# Neutral donor–vacancy clusters and the 1/(2m) law

The reaction I want to follow is

$$
m\,D^+ + V^0 + m\,e^- \rightleftharpoons D_mV ,
$$

in which $m$ ionised donors, one neutral vacancy and $m$ conduction electrons make one neutral cluster. The question is how the electron concentration $n$ depends on the total donor concentration $C_T$ once most donors are clustered. For Sb$_2$V, $m=2$.

## Premises and notation

All concentrations are per unit volume; $y$ is that of the clusters and $d$ that of the unclustered donors.

1. The donors are spread uniformly. Each one is either an isolated ionised donor or a member of a $D_mV$ cluster, with $m\ge 1$.
2. Donors and clusters are dilute on the lattice, so I ignore overlaps when counting their placements. Their free energies do not depend on composition.
3. The conduction electrons obey Boltzmann statistics: $n=N_c\,e^{(E_F-E_C)/k_BT}$, with $N_c$ the effective density of states.
4. The material is extrinsic, $n\gg n_i$, and charged vacancies contribute negligibly to the charge balance.
5. The clusters are in equilibrium with the donors, the electrons and a vacancy population whose supersaturation $S_V$ is prescribed. When I compare layers of different $C_T$, I keep $T$ and $S_V$ the same.

## Step 1: what the supersaturation does

I define $S_V=[V^0]/[V^0]^*$, where the star marks full thermal equilibrium at the same temperature. For dilute neutral vacancies on $N_s$ lattice sites per volume,

$$
\mu_V=g_V+k_BT\ln\frac{[V^0]}{N_s}.
$$

In full equilibrium vacancies are created and removed freely, so $\mu_V=0$ at $[V^0]^*$. Subtracting that condition removes $g_V$:

$$
\mu_V=k_BT\ln S_V .
$$

Creating a neutral vacancy exchanges no electron with the bands. Hence $[V^0]^*$ does not contain the Fermi level, and a fixed $S_V$ means a fixed $[V^0]$ whatever the doping. This is why I write the reaction with $V^0$: no hidden power of $n$ enters through the vacancy.

## Step 2: charge and donor balance

With holes included, neutrality reads $n=d+p$. Boltzmann statistics for both carriers give $p=n_i^2/n$, so

$$
\frac{d}{n}=1-\frac{n_i^2}{n^2}.
$$

For $n\gg n_i$ this becomes $d=n$. The clusters are neutral and do not appear in the charge balance. They do appear in the donor balance, each with $m$ donors:

$$
C_T=d+my=n+my .
$$

Forming one cluster therefore removes $m$ ionised donors and $m$ electrons together.

## Step 3: the free energy and its minimum

Let $g_D$ and $g_C$ be the free energies of one isolated ionised donor and one cluster, without the entropy of placing them on the lattice. Let $\theta$ be the number of distinct cluster placements per lattice site. For a volume $\mathcal V$ containing $N=y\mathcal V$ clusters, the number of placements is $(\theta N_s\mathcal V)^N/N!$ in the dilute limit. Stirling's formula turns this into a free-energy density

$$
k_BT\,y\left[\ln\frac{y}{\theta N_s}-1\right].
$$

The donors give the same form with $\theta=1$, and the Boltzmann electron gas gives it with $N_c$ in place of $N_s$. Each cluster also takes one vacancy from the prescribed population, which contributes $-y\mu_V$. The function to minimise is

$$
\begin{aligned}
\Omega(y)={}&y\,g_C+d\,g_D+n\,E_C-y\,k_BT\ln S_V\\
&+k_BT\left\{y\left[\ln\frac{y}{\theta N_s}-1\right]+d\left[\ln\frac{d}{N_s}-1\right]+n\left[\ln\frac{n}{N_c}-1\right]\right\},
\end{aligned}
$$

with $d=n=C_T-my$. Both $d$ and $n$ change by $-m$ per added cluster, so with

$$
G=m\,g_D+m\,E_C-g_C
$$

I get

$$
\frac{1}{k_BT}\frac{d\Omega}{dy}=-\frac{G}{k_BT}-\ln S_V+\ln\frac{y}{\theta N_s}-m\ln\frac{d}{N_s}-m\ln\frac{n}{N_c}.
$$

The second derivative is

$$
\frac{1}{k_BT}\frac{d^2\Omega}{dy^2}=\frac1y+\frac{m^2}{d}+\frac{m^2}{n}>0 ,
$$

so a stationary point is the unique minimum. Setting the first derivative to zero gives the law of mass action,

$$
y=K S_V\,d^m n^m,\qquad K=\theta\,N_s^{1-m}N_c^{-m}\,e^{G/k_BT}.
$$

Here $G$ is the free energy released when $m$ donors and $m$ electrons at the band edge form a cluster with a vacancy taken at $S_V=1$. The equilibrium vacancy concentration is thereby already inside $K$, whose dimension is concentration to the power $1-2m$.

## Step 4: the mass balance

The donors supply one factor $n^m$, because $d=n$, and the captured electrons supply the other. Thus $y=KS_Vn^{2m}$, and

$$
\boxed{C_T=n+mKS_V\,n^{2m}}
$$

The right-hand side rises strictly from zero to infinity as $n$ does, so every $C_T>0$ has one positive solution $n$.

I abbreviate $A=mKS_V$. Free and clustered donors are equal in number when $n=An^{2m}$, that is, at

$$
n_\times=A^{-1/(2m-1)},\qquad C_T=2n_\times .
$$

## Step 5: heavy clustering

Let $\varphi=n/C_T$ be the active fraction and define

$$
n_\infty=\left[\frac{C_T}{mKS_V}\right]^{1/(2m)} .
$$

The mass balance is $An^{2m}=C_T(1-\varphi)$. Taking the root without approximation,

$$
n=n_\infty\,(1-\varphi)^{1/(2m)} .
$$

This shows $n<n_\infty$, hence $\varphi<n_\infty/C_T$. When $C_T>n_\times$, the ratio $n_\infty/C_T$ is below one, and I can bracket the solution:

$$
\left(1-\frac{n_\infty}{C_T}\right)^{1/(2m)}<\frac{n}{n_\infty}<1,\qquad
\frac{n_\infty}{C_T}=\left(\frac{C_T}{n_\times}\right)^{-(2m-1)/(2m)} .
$$

As $C_T/n_\times\to\infty$, the lower bound tends to one. Therefore

$$
\boxed{n\to\left[\frac{C_T}{mKS_V}\right]^{1/(2m)}}
$$

So heavy clustering means $C_T\gg n_\times$. The active concentration continues to rise with $C_T$, while the active fraction falls to zero.

## Step 6: the slope before the limit

Differentiating the mass balance at fixed $T$ and $S_V$,

$$
\frac{d\ln C_T}{d\ln n}=\frac{n+2mAn^{2m}}{n+An^{2m}}=2m-(2m-1)\varphi .
$$

The local exponent is the reciprocal,

$$
\frac{d\ln n}{d\ln C_T}=\frac{1}{2m-(2m-1)\varphi},
$$

which goes from 1 at full activation to $1/(2m)$ at heavy clustering. Holding $C_T$ fixed and varying $S_V$ instead gives

$$
\frac{\partial\ln n}{\partial\ln S_V}=-\frac{1-\varphi}{2m-(2m-1)\varphi}\;\longrightarrow\;-\frac{1}{2m}.
$$

More vacancies deactivate donors, but in the limit $n$ responds to $S_V$ with the same small power as to $C_T$, with opposite sign.

## Illustration: Sb$_2$V in a model MBE silicon layer

I take a uniform Sb-doped silicon layer, grown by molecular beam epitaxy and then annealed at 1000 K, with a total Sb concentration of 5 × 10²⁰ cm$^{-3}$. The parameters are assumed, so the results belong to this model:

| assumed parameter | value |
|---|---|
| supersaturation $S_V$ | 10 |
| free energy $G$ | 0.6 eV |
| site density $N_s$ | 5 × 10²² cm$^{-3}$ |
| effective density of states $N_c$ | 2 × 10²⁰ cm$^{-3}$ |
| intrinsic concentration $n_i$ | 2 × 10¹⁸ cm$^{-3}$ |

I also assume that both Sb atoms are nearest neighbours of the vacancy. A diamond-lattice site has four neighbours, and two of them can be chosen in $\theta=6$ ways. For $m=2$,

$$
K=\frac{6\,e^{G/k_BT}}{N_sN_c^2},
$$

which is 3.17 × 10⁻⁶⁰ cm$^9$. The crossover concentration $n_\times=(2KS_V)^{-1/3}$ is 2.51 × 10¹⁹ cm$^{-3}$, so $C_T/n_\times$ is 19.9.

The limiting law gives

$$
n_\infty=\left[\frac{C_T}{2KS_V}\right]^{1/4},
$$

or 5.30 × 10¹⁹ cm$^{-3}$. Solving $C_T=n+2KS_Vn^4$ in full gives 5.16 × 10¹⁹ cm$^{-3}$. The limiting law is therefore high by 2.8 %, and the active fraction is 10.3 %. Minimising $\Omega$ numerically returns the same active fraction.

The local exponent at this point is 0.271, against the limiting value $1/4$. Doubling the Sb concentration at the same $T$ and $S_V$ multiplies $n$ by 1.20; the limiting law gives 1.19.

The full mass balance is compared with the quarter-power law and with complete activation, $n=C_T$, for varying Sb concentration at 1000 K and $S_V=$ 10, with the other parameters as in the table. The full solution starts close to complete activation, has fallen to half of it at the marked $C_T=2n_\times$, and then approaches the quarter-power law from below.

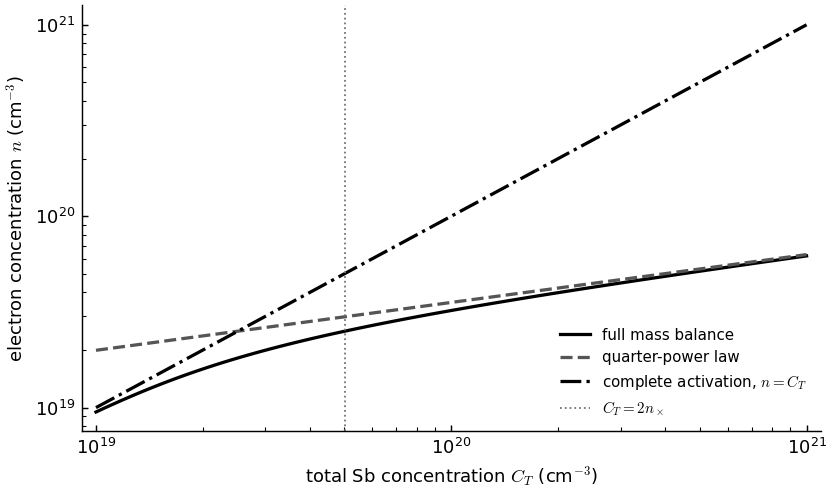

Two premises can be checked inside the model. For the extrinsic one, $(n_i/n)^2$ is 0.15 %, which is the relative difference between $d$ and $n$ that I dropped.

For Boltzmann statistics, I replace $n/N_c$ in the mass-action law by $e^\eta$, with $\eta=(E_F-E_C)/k_BT$, and use a parabolic band:

$$
n=N_cF_{1/2}(\eta),\qquad F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{1+e^{x-\eta}} .
$$

The balance for $m=2$ becomes

$$
C_T=n+2KS_V\,n^2\left(N_ce^\eta\right)^2 .
$$

Since $F_{1/2}(\eta)<e^\eta$, Fermi statistics favour clustering at a given $n$. The solution is 4.94 × 10¹⁹ cm$^{-3}$, lower than the full Boltzmann solution by 4.1 %. For this model layer, the quarter-power law thus gives an active concentration of 5.30 × 10¹⁹ cm$^{-3}$ out of 5 × 10²⁰ cm$^{-3}$ Sb.